## Ge profile of a Si/SiGe stack after a long epitaxy bake

### Problem

A periodic stack for nanosheet transistors consists of SiGe layers of thickness $a$ separated by Si layers of thickness $L-a$, so that $L$ is the period. The complete stack passes through a long low-temperature epitaxy bake and then a short anneal. The task is to find the Ge profile after both steps and the bake time that a limit on Ge in the Si layers permits.

**Data of the stack and the process**

- SiGe thickness $a$ = 8 nm and period $L$ = 18 nm, hence Si thickness $L-a$ = 10 nm.
- Initial atomic Ge fraction $x_0$ = 0.3 in the SiGe layers and zero in the Si layers, with abrupt interfaces.
- Step 1, the epitaxy bake: 800 °C for $t_1$ = 14400 s.
- Step 2, the anneal: 1000 °C for $t_2$ = 1 s.
- Limit on the Ge fraction at the centre of a Si layer: $x_\mathrm{lim}$ = 0.005.

**Parameters of the model**

- Assumed interdiffusivity at the bake temperature: $D_1$ = 10⁻¹⁸ cm²/s.
- Assumed activation energy of the interdiffusivity: $E_a$ = 4.5 eV.

**Premises.** The stack is treated as infinite and periodic, and diffusion runs along the stacking axis $z$ alone. The interdiffusivity depends on temperature by an Arrhenius law, but not on composition, strain or position. Each step has a constant temperature, and the ramps are left out. The origin $z=0$ lies at the centre of a SiGe layer. The numerical results belong to this model with its assumed parameters.

**Questions**

1. Derive the Ge fraction $x(z)$ after any sequence of anneals.
2. Calculate the diffusion budget of the two steps and the decay of the first four harmonics.
3. Find the Ge fraction at the SiGe centre, at the interface, 1 nm inside the Si layer and at the Si centre. Find also the width of the interface as defined by its slope.
4. Find the longest bake at 800 °C that keeps the Si centre at or below $x_\mathrm{lim}$ when step 2 is unchanged.

### Solution

#### 1. The profile after a sequence of anneals

With a diffusivity that depends on time through the temperature alone, Fick's second law reads

$$\frac{\partial x}{\partial t}=D(t)\,\frac{\partial^2 x}{\partial z^2}.$$

Define the diffusion budget

$$B(t)=\int_0^t D(t')\,dt' .$$

It has the dimension of an area. Since $\partial x/\partial t=D\,\partial x/\partial B$, the diffusivity cancels:

$$\frac{\partial x}{\partial B}=\frac{\partial^2 x}{\partial z^2}.$$

The profile therefore depends on the thermal history through $B$ alone. For steps of constant temperature, $B=\sum_i D_i t_i$, and the order of the steps does not matter.

The initial profile is even in $z$ and has period $L$. The diffusion equation preserves both properties, so the profile has a cosine series with wavenumbers $k_n=2\pi n/L$:

$$x(z,B)=c_0+\sum_{n=1}^{\infty}c_n(B)\cos k_nz,\qquad c_n=\frac{2}{L}\int_{-L/2}^{L/2}x\cos k_nz\,dz .$$

Differentiate $c_n$ with respect to $B$, replace $\partial x/\partial B$ by $\partial^2x/\partial z^2$, and integrate by parts twice. The boundary terms cancel by periodicity, which leaves

$$\frac{dc_n}{dB}=-k_n^2c_n,\qquad c_n(B)=c_n(0)\,e^{-k_n^2B}.$$

The same steps with $k=0$ show that the mean $c_0$ stays constant. Its value is $c_0=x_0a/L$, because the SiGe layer fills the fraction $a/L$ of a period. The initial amplitudes follow from the abrupt profile:

$$c_n(0)=\frac{2x_0}{L}\int_{-a/2}^{a/2}\cos\frac{2\pi nz}{L}\,dz=\frac{2x_0}{n\pi}\sin\frac{n\pi a}{L}.$$

Hence

$$\boxed{x(z)=x_0\left[\frac{a}{L}+\sum_{n=1}^{\infty}\frac{2}{n\pi}\sin\frac{n\pi a}{L}\cos\frac{2\pi nz}{L}\;e^{-4\pi^2n^2B/L^2}\right],\qquad B=\sum_iD_it_i}$$

With $q=e^{-4\pi^2B/L^2}$, the $n$th harmonic decays by the factor $q^{n^2}$.

#### 2. Diffusion budget and harmonics

With 0 °C equal to 273.15 K, the absolute temperatures are $T_1$ = 1073.15 K and $T_2$ = 1273.15 K. The Arrhenius law gives the diffusivity of step 2 from that of step 1:

$$D_2=D_1\exp\left[\frac{E_a}{k_\mathrm{B}}\left(\frac1{T_1}-\frac1{T_2}\right)\right].$$

The exponential equals 2090, so $D_2$ = 2.09 × 10⁻¹⁵ cm²/s. In units suited to the layers, $D_1$ = 1.00 × 10⁻⁴ nm²/s and $D_2$ = 0.209 nm²/s. The two contributions are

- $D_1t_1$ = (1.00 × 10⁻⁴ nm²/s)(14400 s) = 1.44 nm²,
- $D_2t_2$ = (0.209 nm²/s)(1 s) = 0.209 nm².

Their sum is $B$ = 1.65 nm². The anneal uses as much budget as a bake of duration $D_2t_2/D_1$ = 2090 s at 800 °C.

The exponent of the first harmonic is

$$\frac{4\pi^2B}{L^2}=-\ln q ,$$

with the value 4π²(1.65 nm²)/(18 nm)² = 0.201. The mean Ge fraction is $x_0a/L$ = 0.133, and the harmonics change as follows.

| $n$ | $c_n(0)$ | $q^{n^2}$ | $c_n(B)$ |
|---|---|---|---|
| 1 | 0.188 | 0.818 | 0.154 |
| 2 | 0.0327 | 0.448 | 0.0146 |
| 3 | −0.0551 | 0.164 | −0.00904 |
| 4 | −0.0307 | 0.0402 | −0.00123 |

#### 3. Local Ge fractions and interface width

The series is summed up to $n=N=12$. To bound the remainder, write $n=N+1+j$ with $j\ge0$. Since $j^2\ge j$ for integers,

$$n^2\ge(N+1)^2+(2N+3)j .$$

A geometric series then gives

$$\sum_{n>N}q^{n^2}\le\rho_N=\frac{q^{(N+1)^2}}{1-q^{2N+3}} .$$

Because sine and cosine have magnitude at most 1, the error of the Ge fraction is at most $2x_0\rho_N/[(N+1)\pi]$ = 2.65 × 10⁻¹⁷. The sums are

| Position | $z$ (nm) | Ge fraction |
|---|---|---|
| SiGe centre | 0 | 0.292 |
| Interface | 4 | 0.150 |
| Inside the Si layer | 5 | 0.0873 |
| Si centre | 9 | 0.00177 |

For the interface width, differentiate the series at $z=a/2$:

$$\left.\frac{\partial x}{\partial z}\right|_{a/2}=-\frac{4x_0}{L}\sum_{n=1}^{\infty}\sin^2\!\left(\frac{n\pi a}{L}\right)q^{n^2}.$$

Define $w$ as the distance over which a straight line with this slope falls by $x_0$. Then

$$w=\frac{x_0}{\left|\partial x/\partial z\right|_{a/2}}=\frac{L}{4\sum_{n\ge1}\sin^2(n\pi a/L)\,q^{n^2}} .$$

The sum equals 0.989, so $w$ = (18 nm)/(4 × 0.989) = 4.55 nm.

**Check in real space.** On the infinite line, the bounded solution of the diffusion equation is the initial profile convolved with the Gaussian $e^{-z^2/4B}/\sqrt{4\pi B}$. Integration over each SiGe layer, with centre at $mL$, gives

$$x(z)=\frac{x_0}{2}\sum_{m=-\infty}^{\infty}\left[\operatorname{erf}\frac{z-mL+a/2}{2\sqrt B}-\operatorname{erf}\frac{z-mL-a/2}{2\sqrt B}\right].$$

For $0\le z\le L/2$, the layers with $m=-1,0,1$ are kept. Every omitted layer is farther than $L$ from $z$, so together they add at most $x_0\operatorname{erfc}[L/(2\sqrt B)]$ = 1.11 × 10⁻²³. At the Si centre the three layers give 0.00177, in agreement with the Fourier sum.

#### 4. The longest permitted bake

At the Si centre, $\cos(2\pi nz/L)=(-1)^n$. The budget $B_\mathrm{lim}$ at which the limit is reached satisfies

$$x_0\left[\frac aL+\sum_{n=1}^{\infty}\frac{2(-1)^n}{n\pi}\sin\frac{n\pi a}{L}\;e^{-4\pi^2n^2B_\mathrm{lim}/L^2}\right]=x_\mathrm{lim}.$$

This root sets an upper limit on the budget if the Ge fraction at the Si centre grows with $B$. To prove that it does, introduce the periodic function

$$G(z)=\frac1L\left[1+2\sum_{n=1}^{\infty}q^{n^2}\cos\frac{2\pi nz}{L}\right].$$

Differentiating the profile with respect to $B$ at $z=L/2$ and comparing the two series term by term gives

$$\left.\frac{\partial x}{\partial B}\right|_{L/2}=-2x_0\,G'\!\left(\frac{L-a}{2}\right).$$

The Jacobi triple product, valid for $0<q<1$, turns $G$ into

$$G(z)=\frac1L\prod_{j=1}^{\infty}(1-q^{2j})\left(1+2q^{2j-1}\cos\frac{2\pi z}{L}+q^{4j-2}\right).$$

Each factor is positive, and each factor that contains $z$ falls as $z$ goes from 0 to $L/2$. Thus $G'<0$ in this interval. The point $(L-a)/2$ lies inside it, so $\partial x/\partial B>0$ at the Si centre. The root is unique, and every smaller budget meets the limit.

Numerical solution gives $B_\mathrm{lim}$ = 2.18 nm². Step 2 takes its share first, and the rest is available to the bake:

$$t_{1,\max}=\frac{B_\mathrm{lim}-D_2t_2}{D_1}.$$

With the values, $t_{1,\max}$ = (2.18 nm² − 0.209 nm²)/(1.00 × 10⁻⁴ nm²/s) = 1.97 × 10⁴ s.

The bake time $t_1$ at 800 °C is varied in the plot of the Ge fraction at the Si centre, while the layer thicknesses and the anneal at 1000 °C for 1 s stay fixed. The curve rises with $t_1$ and crosses the limit $x_\mathrm{lim}$ at $t_{1,\max}$. The planned bake lies to the left of this crossing, where the Ge fraction is below the limit.

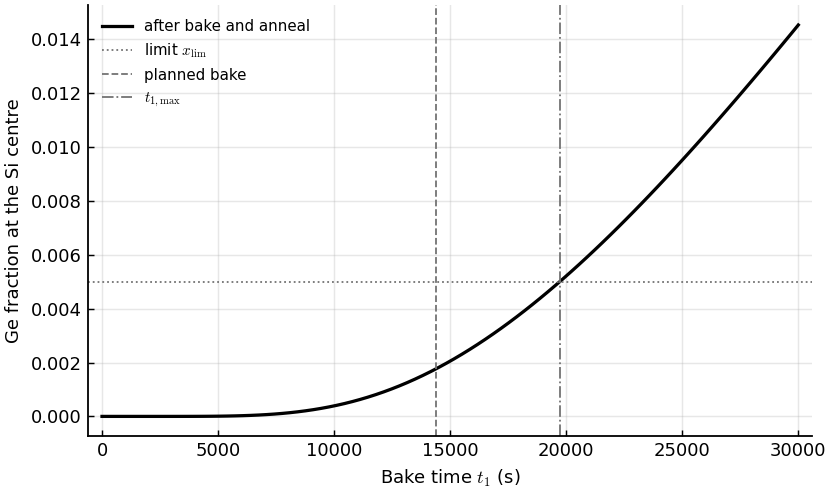

**Result.** The planned bake of 14400 s meets the limit, with 5320 s to spare. After the planned bake and the anneal, the Ge fraction at the Si centre is 0.00177, compared with the limit of 0.005.